How does pulsed squeezed vacuum respond to pump energy, crystal length, pulse duration, loss and phase mismatch?

Question

I pump a periodically poled KTP (PPKTP) crystal of length L = 5 mm with pulses of vacuum wavelength λ₂ = 532 nm, energy U = 10 nJ, duration τ = 10 ps and cross-section A = 0.01 mm². The crystal is phase matched for degenerate down-conversion to λ₁ = 1064 nm, and the signal input is vacuum. What happens to the squeezing, the photon number and g⁽²⁾(0) if, one at a time, I

1. double the pulse energy,
2. double the crystal length,
3. double the pulse duration at fixed energy,
4. put an attenuator of transmission η = 0.8 behind the crystal,
5. drift off phase matching until ΔkL = π?

I would like to see the sign of each effect before putting in numbers. Does more squeezing mean stronger bunching?

Answer

Four of your changes act through one number, the squeezing parameter r, while the attenuator acts on the finished state. A larger r gives more squeezing and more photons, but a smaller g⁽²⁾(0).

The state

Take a classical, undepleted pump and one lossless signal mode with [a, a†] = 1. In the interaction picture,

H = iħ(κ/2)(a†² − a²), with κ > 0.

The Heisenberg equation is da/dt = κa†. Together with its adjoint it gives

a(t) = a cosh r + a† sinh r, with r = κt.  (1)

The quadratures X = a + a† and Y = i(a† − a), each of variance 1 in vacuum, are multiplied by e^r and e^(−r). Their variances become V₊ = e^(2r) and V₋ = e^(−2r). Define the squeezing as S = −10 log₁₀V₋, which is 8.69 r in dB, and the antisqueezing as 10 log₁₀V₊.

From (1), a(t)|0⟩ = sinh r |1⟩ and a(t)²|0⟩ = sinh r cosh r |0⟩ + √2 sinh²r |2⟩. The squared norms give

⟨n⟩ = sinh²r,  g⁽²⁾(0) = ⟨a†²a²⟩/⟨n⟩² = 3 + 1/⟨n⟩.  (2)

In the Schrödinger picture the output state is annihilated by a cosh r − a† sinh r. Its number amplitudes therefore obey ψ₁ = 0 and √(j + 1) ψⱼ₊₁ = √j tanh r ψⱼ₋₁. Iterating, and normalising with the binomial series, gives

P(2m) = (2m)! (tanh r)^(2m)/[4^m (m!)² cosh r],  P(odd) = 0.  (3)

The same series gives the generating function

G(x) = Σ P(j) xʲ = 1/√[1 + (1 − x²)⟨n⟩].  (4)

From the pump to r

Model the pump as flat in time and across the beam. Assume no diffraction, equal group velocities and no group-velocity dispersion. Every slice of signal inside the pump pulse then has the same gain, and we detect one mode with a real envelope lying inside the pulse. All photon numbers refer to that mode.

Write each field as Re[Eⱼ exp(i(kⱼz − ωⱼt))], with 1 for signal and 2 for pump, and the nonlinear polarisation as 2ε₀d_eff E², where E is the total field. The slowly varying envelope equation is

dE₁/dz = i[2πd_eff/(n₁λ₁)] E₂E₁* exp(iΔkz).  (5)

Here n₁ and n₂ are the refractive indices, and Δk = 2π(n₂ − n₁)/λ₂ − 2π/Λ for poling period Λ. Choose the pump phase so that iE₂ is positive. At Δk = 0, replacing E₁ by a and E₁* by a† turns (5) into the Heisenberg equation above, with distance in place of time. Since the intensity is U/(Aτ) = n₂ε₀c|E₂|²/2,

r = [2πd_eff L/(n₁λ₁)] √[2U/(n₂ε₀cAτ)].  (6)

So r scales as L√(U/τ) at fixed cross-section.

For a model crystal, assume d_eff = 10 pm/V, n₁ = 1.8 and n₂ = 1.9. All results below are this model's. The starting point is r = 1.03, S = 9.0 dB, ⟨n⟩ = 1.50 and g⁽²⁾(0) = 3.66.

1. Twice the pulse energy

Reasoning: r follows the pump field, so r and the squeezing in dB grow by √2. The function sinh x/x increases for x > 0, because its power series has positive coefficients. Hence ⟨n⟩ grows faster than r² and more than doubles. By (2), g⁽²⁾(0) falls.

Calculation: r = 1.46, and S rises by 3.7 dB. The photon number grows by a factor of 2.76, and g⁽²⁾(0) drops to 3.24.

The probability of a single pair needs more care. By (3), P(2) = ⟨n⟩/[2(1 + ⟨n⟩)^(3/2)], which peaks at ⟨n⟩ = 2. The doubling carries the state across this peak, and P(2) falls from 0.190 to 0.177 despite the stronger pump.

2. Twice the length

Reasoning: r doubles, as it would with four times the pulse energy. The squeezing in dB doubles, ⟨n⟩ more than quadruples, and g⁽²⁾(0) moves closer to 3.

Calculation: sinh 2r = 2 sinh r cosh r turns ⟨n⟩ into 4⟨n⟩(1 + ⟨n⟩), larger by a factor of 10.0. Then S = 17.9 dB and g⁽²⁾(0) = 3.07.

3. Twice the duration

Reasoning: the same energy spread over twice the time halves the intensity. So r and S shrink by √2, ⟨n⟩ falls to less than half, and g⁽²⁾(0) rises.

Calculation: r = 0.730, and S falls by 2.6 dB. The photon number is multiplied by 0.422, and g⁽²⁾(0) rises to 4.57.

4. An attenuator

Reasoning: loss replaces part of the field by vacuum, which pulls both variances towards 1. Photons survive independently, so ⟨n⟩ scales as η and ⟨a†²a²⟩ as η², leaving g⁽²⁾(0) unchanged. Pairs get broken, so odd photon numbers appear.

Calculation: the transmitted mode is √η a + √(1 − η) v, where v is an independent mode in vacuum. Thus

V± = η e^(±2r) + 1 − η.

The squeezing falls by 3.8 dB and the antisqueezing by 0.8 dB. Since V₋ > 1 − η, no increase of r can take S beyond 7.0 dB behind this attenuator.

Each incident photon contributes a mean factor (1 − η) − η to the transmitted parity, so the mean parity is G(1 − 2η). With ⟨n⟩ taken before the attenuator, (4) gives

P(odd) = ½{1 − 1/√[1 + 4η(1 − η)⟨n⟩]} = 0.143.

5. Phase mismatch

Reasoning: by (5), pairs created at depth z carry the phase Δkz. Their amplitudes no longer add in phase, so expect less squeezing, fewer photons and a larger g⁽²⁾(0), for either sign of Δk.

Calculation: hold r from (6) fixed, and put θ = ΔkL/2 and a = b exp(iΔkz/2). Then

L db/dz = −iθb + rb†.

The matrix of this equation and its adjoint squares to s² times the identity, with s² = r² − θ². The output is therefore μb + νb†, where

μ = cosh s − iθ (sinh s)/s,  ν = r (sinh s)/s.

Because |μ|² − ν² = 1, phase rotations of input and output reduce this to (1) with a new parameter r′, given by sinh r′ = |ν|. The input rotation leaves the vacuum unchanged, and the output rotation turns the squeezed quadrature. So (2) and (3) hold with r′, and S is read along the turned axis.

For 0 < |θ| ≤ r we have s < r, so |ν| < sinh r. For |θ| > r, s is imaginary and |ν| = r |sin|s||/|s| < r < sinh r. Any mismatch thus lowers r′, as expected, and the squeezing first vanishes at |s| = π, where |Δk|L = 6.61.

Your ΔkL = π corresponds to a shift of n₂ − n₁ by λ₂/(2L) = 5.32 × 10⁻⁵. It gives r′ = 0.739, lowers S by 2.6 dB and multiplies ⟨n⟩ by 0.434.

The five changes side by side

Case | S (dB) | antisqueezing (dB) | ⟨n⟩ | g⁽²⁾(0)
Start | 9.0 | 9.0 | 1.50 | 3.66
Energy doubled | 12.7 | 12.7 | 4.16 | 3.24
Length doubled | 17.9 | 17.9 | 15.1 | 3.07
Duration doubled | 6.3 | 6.3 | 0.635 | 4.57
Attenuator | 5.2 | 8.1 | 1.20 | 3.66
ΔkL = π | 6.4 | 6.4 | 0.653 | 4.53

In changes 1, 2, 3 and 5, squeezing and bunching move in opposite directions. Within this model, a drop in squeezing with rising g⁽²⁾(0) therefore signals reduced gain, and a drop at constant g⁽²⁾(0) signals loss behind the crystal.

A change of gain and a loss behind the crystal move the state in different directions when g⁽²⁾(0) is plotted against S. Changes 1, 2, 3 and 5 slide the starting point along the lossless curve g⁽²⁾(0) = 3 + 1/sinh²r, which falls towards 3 as the squeezing grows; the points for 3 and 5 almost coincide. The attenuator with η = 0.8 instead takes it horizontally off the curve, from S = 9.0 dB to 5.2 dB at g⁽²⁾(0) = 3.66.

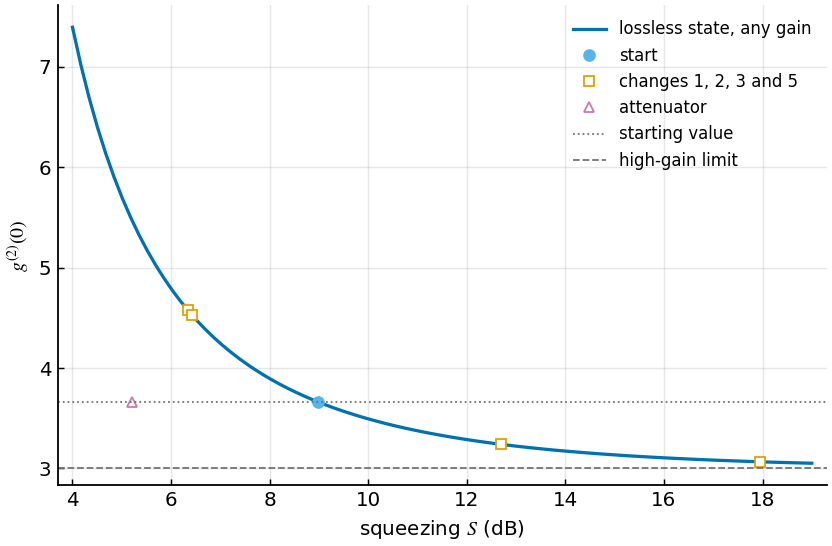

